# Penetration length of plating current in a via: a three-node ladder

**Student:** The overpotential in a plated via is supposed to fall with depth $z$ as

$$\eta(z)=\eta_0\,\frac{\cosh[(L-z)/\lambda]}{\cosh(L/\lambda)},\qquad \lambda^2=\frac{R_p}{\rho/t+2/(\kappa R)}.\tag{1}$$

But the seed and the electrolyte lie side by side. Why do their resistances add as though they were in series?

**Lecturer:** Start with the premises. The via is a cylinder of radius $R$ and depth $L$, with its mouth at $z=0$. Its wall carries a seed of resistivity $\rho$ and thickness $t\ll R$, and it holds an electrolyte of conductivity $\kappa$. We take steady currents, fixed geometry and uniform bath composition. The electrolyte potential $\phi$ and the seed potential $V$ each depend on $z$ alone. Both conductors are fed at the mouth, and no current crosses the floor.

Define $\eta=\phi-V+E_{\rm eq}$, where $E_{\rm eq}$ is the constant equilibrium value of $V-\phi$. Thus $\eta$ is positive for deposition, and $\eta_0$ is its value at the mouth. We take linear kinetics: the current density into the wall is $j=\eta/R_p$, with a constant polarization resistance $R_p$ (resistance times area). Per unit depth, the electrolyte resistance, seed resistance and wall conductance are

$$r_e=\frac{1}{\kappa\pi R^2},\qquad r_s=\frac{\rho}{2\pi Rt},\qquad g=\frac{2\pi R}{R_p}.$$

Now put three nodes at $z_n=na$, with $n=0,1,2$ and $a=L/2$. Each node takes the wall nearest to it, so the rungs joining liquid to metal have conductances $ga/2$, $ga$ and $ga/2$. Between neighbouring nodes, the electrolyte rail has resistance $ar_e$ and the seed rail $ar_s$.

**Student:** Those rails still look parallel to me.

**Lecturer:** Cut the ladder between nodes $n-1$ and $n$. The part below the cut has no terminal, so the current $I_n$ that goes down through the liquid must come back up through the seed. Ohm's law on each rail gives

$$\phi_{n-1}-\phi_n=ar_eI_n,\qquad V_n-V_{n-1}=ar_sI_n.$$

With depth the liquid potential falls and the metal potential rises, and both changes reduce $\eta$. Adding the equations gives

$$\eta_{n-1}-\eta_n=a(r_e+r_s)I_n.\tag{2}$$

The same current passes through both resistances, which is why they are in series.

**Student:** And where does a length come from?

**Lecturer:** From charge conservation. The lower link feeds the last rung, and the upper link feeds the last two:

$$I_2=\tfrac12 ga\,\eta_2,\qquad I_1=I_2+ga\,\eta_1.$$

Put these into (2). The parameters enter through one dimensionless combination,

$$u=a^2g(r_e+r_s)=\frac{a^2}{R_p}\left(\frac{\rho}{t}+\frac{2}{\kappa R}\right)=\frac{a^2}{\lambda^2},$$

which contains the $\lambda$ of (1). The factor $2/R$ is the perimeter divided by the liquid's cross-section. Working upward from the bottom,

$$\eta_1=\left(1+\frac u2\right)\eta_2,\qquad \eta_0=\eta_1+\frac u2\,\eta_2+u\,\eta_1=\left(1+2u+\frac{u^2}{2}\right)\eta_2.\tag{3}$$

**Student:** Those are polynomials. I see no hyperbolic cosine.

**Lecturer:** Define $\theta>0$ by $\cosh\theta=1+u/2$. Then

$$\cosh2\theta=2\left(1+\frac u2\right)^2-1=1+2u+\frac{u^2}{2},$$

so $\eta_2:\eta_1:\eta_0=1:\cosh\theta:\cosh2\theta$. With $\lambda_a=a/\theta$, this reads

$$\eta_n=\eta_0\,\frac{\cosh[(L-z_n)/\lambda_a]}{\cosh(L/\lambda_a)}.\tag{4}$$

**Student:** You chose $\theta$ to make that work. Any number above one is the hyperbolic cosine of something.

**Lecturer:** That objection defeats a two-node model, which has a single ratio to fit. Three nodes have two ratios. The first fixes $\theta$, and the circuit then forces the second to be $\cosh2\theta$. Three is therefore the smallest number of nodes that tests the shape.

**Student:** Still, your decay length is $\lambda_a$, and (1) has $\lambda$.

**Lecturer:** Since $\cosh\theta-1=2\sinh^2(\theta/2)$, we have $\sinh(\theta/2)=a/(2\lambda)$, and so

$$\lambda_a=\frac{a}{2\,\operatorname{arsinh}[a/(2\lambda)]}=\lambda\left(1+\frac{a^2}{24\lambda^2}+\dots\right).\tag{5}$$

Because $\operatorname{arsinh}x<x$ for $x>0$, the ladder has $\lambda_a>\lambda$ and overestimates the bottom overpotential. Yet its three values return $\lambda$ itself at any spacing, because (3) gives

$$\frac{\eta_0-2\eta_1+\eta_2}{a^2}=\frac{\eta_1}{\lambda^2}.$$

For $N$ links, with $a=L/N$, the same current balance gives $\eta_{n-1}-2\eta_n+\eta_{n+1}=u\eta_n$ at each interior node and $\eta_{N-1}=(1+u/2)\eta_N$ at the bottom. Both are satisfied by $\eta_n\propto\cosh[(N-n)\theta]$, since $\cosh(x+\theta)+\cosh(x-\theta)=2\cosh\theta\cosh x$. Hence (4) and (5) hold for every $N$. As $N\to\infty$, $\lambda_a\to\lambda$ and we obtain (1), the solution of $\lambda^2\eta''=\eta$ with $\eta(0)=\eta_0$ and $\eta'(L)=0$.

**Student:** How far off are three nodes for a via 50 µm wide and 300 µm deep?

**Lecturer:** For a model copper seed, assume $\rho$ = 3 × 10⁻⁸ Ω m and $t$ = 20 nm. For a model low-acid bath, assume $\kappa$ = 5 S/m and $R_p$ = 10 Ω cm². The numbers that follow belong to this model.

The seed term is $\rho/t$ = 1.50 Ω, and the electrolyte term is $2/(\kappa R)$ = 16000 Ω. They give $\lambda$ = 250 µm and $L/\lambda$ = 1.20. The ladder has $u$ = 0.360, $\theta$ = 0.591 and $\lambda_a$ = 254 µm.

We can also compare the wall-averaged overpotential $\bar\eta$, which sets the total current $gL\bar\eta$. The ladder gives $\bar\eta=(\eta_0+2\eta_1+\eta_2)/4$, while integrating (1) gives $\bar\eta=\eta_0(\lambda/L)\tanh(L/\lambda)$.

| Quantity | Three nodes | Equation (1) | Relative excess of ladder |
|---|---|---|---|
| $\eta(L/2)/\eta_0$ | 0.661 | 0.655 | 0.98 % |
| $\eta(L)/\eta_0$ | 0.560 | 0.552 | 1.4 % |
| $\bar\eta/\eta_0$ | 0.721 | 0.695 | 3.7 % |

Since $j=\eta/R_p$, these are also the ratios of current density.

The ratio $\eta/\eta_0$ is plotted against depth for our model via, with $R_p$ = 10 Ω cm² and, everything else fixed, with $R_p$ = 1 Ω cm². The three nodes lie on the hyperbolic cosine (4), drawn here for all $z$, which stays just above (1) when $\lambda$ = 250 µm. The smaller $R_p$ shortens $\lambda$ to 79 µm, less than the node spacing of 150 µm, so the overpotential falls more steeply and the ladder's excess grows.

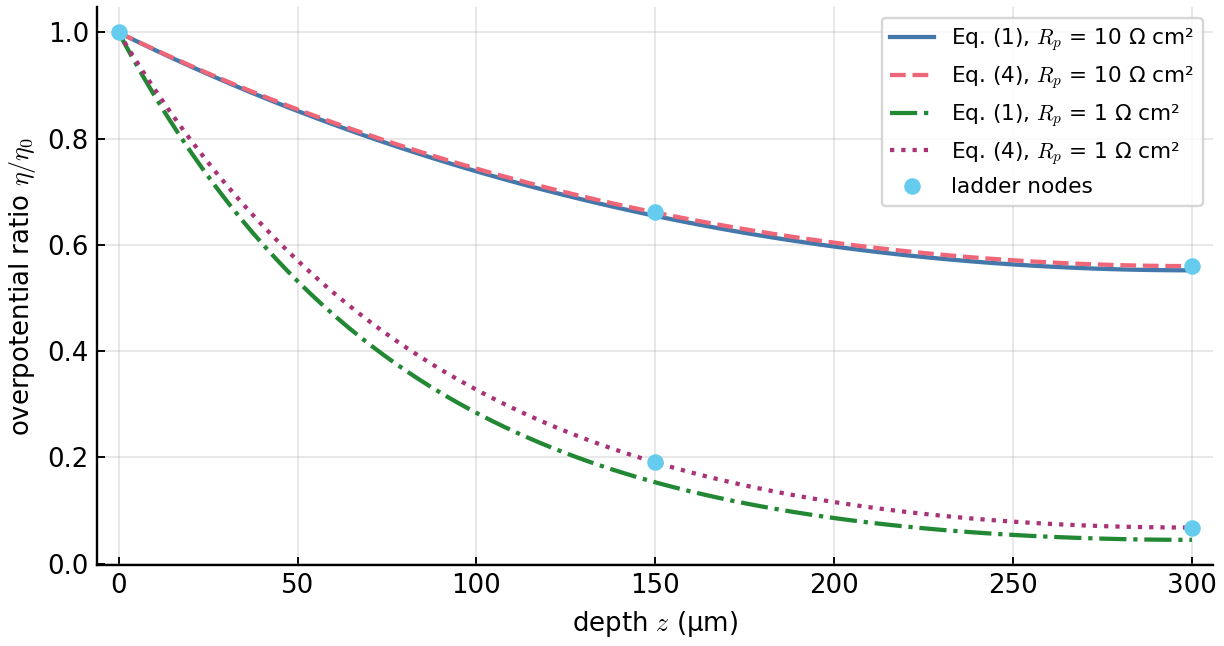

**Student:** So the bottom is starved. I would thicken the seed.

**Lecturer:** Look at how the loss divides. The rails carry equal and opposite currents, so the seed's share of the drop $\eta_0-\eta(L)$ is $r_s/(r_e+r_s)$, here 9.37 × 10⁻⁵. The electrolyte term is more than a thousand times the seed term. Doubling $t$ lengthens $\lambda$ by 0.0023 %, whereas doubling $\kappa$ lengthens it by 41 %. To match the electrolyte, the seed's sheet resistance $\rho/t$ would have to rise to 16000 Ω.

**Student:** You also switched off the floor. What if it plates too?

**Lecturer:** Let the floor have the same $R_p$ and sit at the single overpotential $\eta(L)$. It draws the current $\pi R^2\eta(L)/R_p$. The continuum form of (2) is $-\eta'=(r_e+r_s)I$, so the bottom condition becomes $-\eta'(L)=R\,\eta(L)/(2\lambda^2)$. The solution is now proportional to $\cosh[(L-z)/\lambda]+b\sinh[(L-z)/\lambda]$, with $b=R/(2\lambda)$, and

$$\frac{\eta(L)}{\eta_0}=\frac{1}{\cosh(L/\lambda)+b\sinh(L/\lambda)}.$$

This is the ratio from (1) divided by $1+b\tanh(L/\lambda)$, so $R\ll2\lambda$ suffices for dropping the floor from this ratio. Here $b$ = 0.050, and the bottom ratio falls from 0.552 to 0.530.

**Student:** Then what does it take to plate the wall evenly?

**Lecturer:** Return to the inactive floor and require $j(L)/j(0)\ge f$, with $0<f<1$. By (1) this means $L/\lambda\le\operatorname{arcosh}(1/f)$, or

$$R_p\ge\left(\frac{\rho}{t}+\frac{2}{\kappa R}\right)\frac{L^2}{\operatorname{arcosh}^2(1/f)}.$$

For $f$ = 0.9, our model via needs $R_p$ of at least 66.0 Ω cm². The mouth overpotential has cancelled, so under linear kinetics, lowering the current leaves the profile's shape unchanged. At fixed radius, seed and conductivity, a via twice as deep needs four times the polarization resistance for the same uniformity.